# Localised orbitals: invariance, truncation and cost

Mixing the occupied orbitals leaves a Slater-Jastrow function unchanged up to a constant. Localised orbitals can then be truncated, which changes the function by a controllable amount and lowers the cost of evaluating it. This page derives the limits of each step and evaluates them for a model gate oxide.

## Premises and dimensionless groups

The trial function is $\Psi=e^{J}\det D^{\uparrow}\det D^{\downarrow}$, with $D_{ij}=\phi_j(\mathbf r_i)$. There are $N$ electrons, $N/2$ of each spin, in a periodic cubic cell. Both spins use the same normalised real orbitals, whose centres have density $n$, so the cell volume is $N/(2n)$.

About its centre, each orbital has the spherically averaged density $\kappa^3e^{-2\kappa r}/\pi$. Its angular shape and signs are left free. A truncated orbital is $f\phi$: the factor $f$ is 1 up to $r=R-w$, falls linearly, and is 0 from $r=R$ on.

The lengths $1/\kappa$, $R$, $w$ and $n^{-1/3}$ give three groups, $\kappa R$, $\kappa w$ and $n/\kappa^3$. The electron number $N$ is a fourth.

The model oxide has these assumed parameters:

| Parameter | Value |
|---|---|
| $N$ | 4000 |
| $n$ | 200 nm⁻³ |
| $\kappa$ | 15 nm⁻¹ |
| smallest eigenvalue $s$ of the orbital overlap matrix | 0.5 |
| tolerated overlap error $\eta$ | 0.01 |

## Mixing: from orthogonal to nearly dependent

Let $\phi'_j=\sum_k\phi_kM_{kj}$ with a constant nonsingular $M$ within one spin. Then $D'=DM$ and

$$\det D'=\det D\,\det M .$$

The factor does not depend on the electron positions. It cancels from move ratios, from $\nabla\Psi/\Psi$ and from the local energy $H\Psi/\Psi$. The new orbitals need not be orthogonal.

Nonorthogonality matters once orbitals are truncated. Take orthonormal $\phi_1,\phi_2$ and replace $\phi_2$ by $\cos\theta\,\phi_1+\sin\theta\,\phi_2$, with $0<\theta\le\pi/2$. Then $\det M=\sin\theta$, and the smallest overlap eigenvalue is

$$s=1-\cos\theta .$$

- **Near orthogonality**, $s\approx1-(\pi/2-\theta)$.
- **Near dependence**, $s\approx\theta^2/2$.

## Truncation radius

The squared norm outside radius $r$ is, with $x=\kappa r$,

$$Q(x)=4\int_x^\infty u^2e^{-2u}\,du=e^{-2x}(1+2x+2x^2).$$

- **Small $x$:** $Q=1-\tfrac43x^3+2x^4-\dots$, so nearly everything is lost.
- **Large $x$:** $Q=2x^2e^{-2x}\left(1+\frac1x+\frac1{2x^2}\right)$, so the loss is of order $R^2e^{-2\kappa R}$.
- **Crossover:** half the norm lies outside at $x=$ 1.34.

### Effect on the determinant

Let $S$ be the overlap matrix of the full orbitals. Split each truncated orbital into a part in their span and a remainder $\chi_j$ orthogonal to it, and write $X_{ij}=\langle\chi_i|\chi_j\rangle$. If $C$ holds the coefficients in the span, the normalised squared overlap of the two determinants of one spin is

$$F=\frac{1}{\det\left[1+(C^\dagger SC)^{-1}X\right]}\approx1-\mathrm{tr}(S^{-1}X).$$

The last step is first order in the lost norm, where $C\to1$. Each $\chi_j$ is a projection of the removed tail, so its squared norm is at most $\delta=Q(\kappa(R-w))$. Summed over both spins, and without the Jastrow factor, the overlap error is at most $N\delta/s$ to this order.

Setting $N\delta/s=\eta$ gives, for $x=\kappa(R-w)$,

$$2x=\ln\frac{N}{\eta s}+\ln(1+2x+2x^2).$$

At fixed error per orbital, $R$ is independent of $N$. At fixed error of the whole determinant, this bound makes $R$ grow as $\ln N/(2\kappa)$ to leading order.

For the model oxide, $\delta=$ 1.25 × 10⁻⁶ and $x=$ 9.44. The bracket in the large-$x$ form then exceeds 1 by 0.11.

### Width of the ramp

Integration by parts gives

$$\int|\nabla(f\phi)|^2=\int f^2\phi(-\nabla^2\phi)+\int\phi^2|\nabla f|^2 .$$

The last term is the kinetic cost of the ramp. For one orbital, before renormalisation, it is

$$K=\frac{\hbar^2}{2m_ew^2}\left[Q(\kappa(R-w))-Q(\kappa R)\right].$$

For $\kappa R\gg1$ at fixed $y=2\kappa w$, this becomes

$$K\approx\frac{2\hbar^2\kappa^2}{m_e}\,Q(\kappa R)\,\frac{e^y-1}{y^2}.$$

- **Narrow ramp:** the last factor is $\frac1y\left(1+\frac y2+\dots\right)$. $K$ diverges as $1/w$, so an abrupt cut has infinite kinetic energy.
- **Wide ramp:** the factor grows as $e^y/y^2$, because the ramp reaches into the orbital.
- **Crossover:** at fixed $R$ the minimum is the positive root of $(2-y)e^y=2$, which is $y=$ 1.59.

This choice gives $w=$ 0.0531 nm, $R=$ 0.682 nm and $K=$ 0.013 meV per orbital. The cell edge is 2.15 nm. It exceeds $2R$, so an orbital's sphere does not overlap its own periodic images.

## Cost of one sweep

A sweep attempts one move per electron. Assume that evaluating one orbital at one point costs a time independent of $N$, as in a local spline basis. For a uniform mean electron density, an electron lies on average inside

$$m=\frac{4\pi}{3}nR^3=\frac{4\pi}{3}\frac{n}{\kappa^3}(\kappa R)^3$$

orbital spheres per spin. Here $m=$ 266, against $N/2=$ 2000 orbitals without truncation.

Each accepted move also updates the $(N/2)^2$ entries of a dense inverse matrix. Let $g$ be the cost of one orbital evaluation divided by that of one entry update, with an assumed value of 500. If every move is accepted, and only these two tasks are counted, the costs in entry updates are

$$T_{\rm full}=\frac{gN^2}{2}+\frac{N^3}{4},\qquad T_{\rm cut}=gNm+\frac{N^3}{4}.$$

At fixed $R$ and for $m<g$, the asymptotes of the best choice meet at two points:

| Range | Dominant task | Sweep cost |
|---|---|---|
| $N<2m=$ 533 | all orbitals | $N^2$ |
| $2m<N<2\sqrt{gm}=$ 730 | truncated orbitals | $N$ |
| $N>2\sqrt{gm}$ | dense updates | $N^3$ |

The linear window spans a factor $\sqrt{g/m}=$ 1.37. Above it, the gain from truncation fades as

$$\frac{T_{\rm full}}{T_{\rm cut}}=1+\frac{2g}{N}+\dots$$

At the model's $N$, orbital evaluation becomes 7.51 times cheaper, but the whole sweep only 1.21 times.

The plot below shows the cost of each task in one sweep against $N$, with $m$ fixed at 266 and $g$ at 500. Truncation makes orbital evaluation cheaper only to the right of the first marked $N$, and beyond the second the dense updates cost more than the truncated orbitals. The linear window between the two marks is narrow.

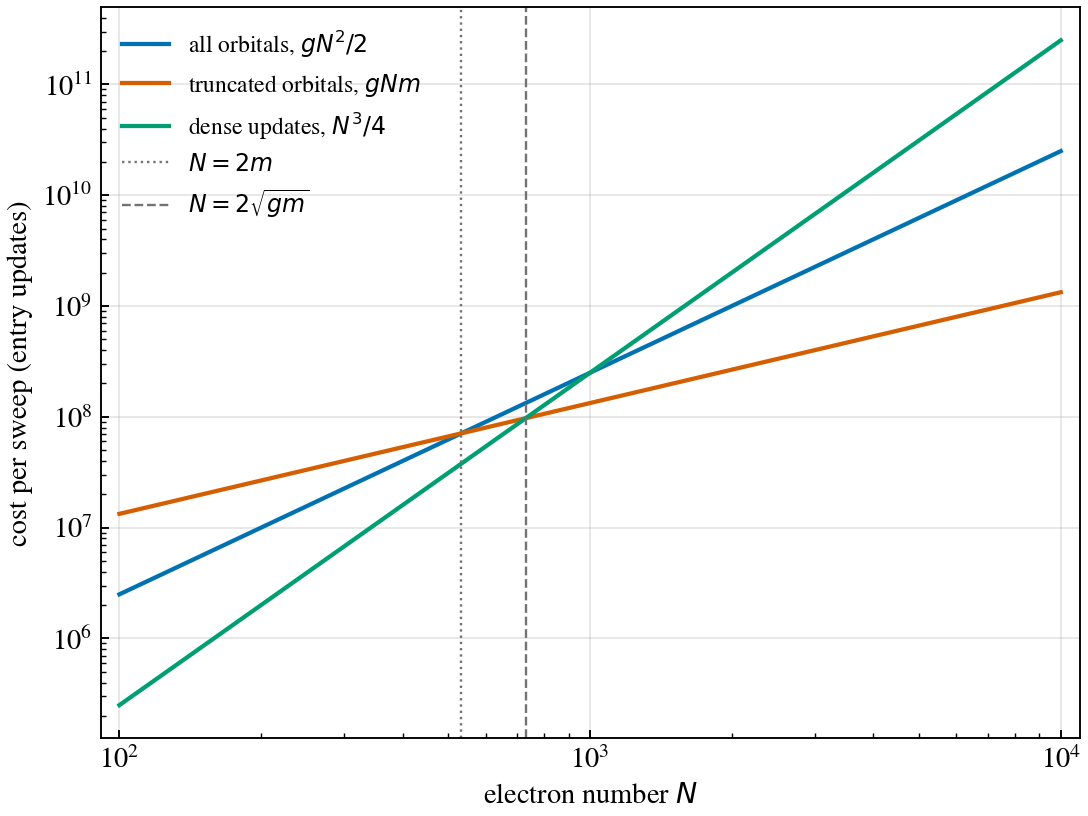

The decay constant has its own crossover. At fixed $\kappa R$, $m$ scales as $\kappa^{-3}$ and reaches $N/2$ at

$$\kappa_\times=\kappa R\left(\frac{8\pi n}{3N}\right)^{1/3},$$

which is 7.66 nm⁻¹ here. The assumed $\kappa$ lies above it.

## Cost of a target error

Let the local energy be a sum of local terms whose covariances have a finite sum per term as $N$ grows. Its variance is then $Nv$ at large $N$. With $\tau$ sweeps per independent sample, independent of $N$, a total-energy error $\epsilon$ needs $\tau Nv/\epsilon^2$ sweeps. An error $e$ per electron means $\epsilon=Ne$, hence $\tau v/(Ne^2)$ sweeps. At fixed composition, an error per atom scales in the same way.

| Contribution | One sweep | Fixed total error | Fixed error per electron |
|---|---|---|---|
| All orbitals | $N^2$ | $N^3$ | $N$ |
| Truncated, fixed $R$ | $N$ | $N^2$ | $1$ |
| Dense updates | $N^3$ | $N^4$ | $N^2$ |

The last two columns omit equilibration. With $S_{\rm eq}$ equilibration sweeps, the truncated-orbital work at fixed $e$ is proportional to

$$NS_{\rm eq}+\frac{\tau v}{e^2}.$$

It is constant for $N\ll N_*=\tau v/(e^2S_{\rm eq})$ and linear for $N\gg N_*$. This requires $N<v/e^2$, so that at least one independent sample is taken.

Assume $v=$ 10 eV², $\tau=$ 10, $S_{\rm eq}=$ 2000 and a target $e=$ 1 meV. Then $N_*=$ 5.00 × 10⁴, and the model oxide needs 2.50 × 10⁴ sampling sweeps. A total error of 0.1 eV would instead need 4.00 × 10⁷.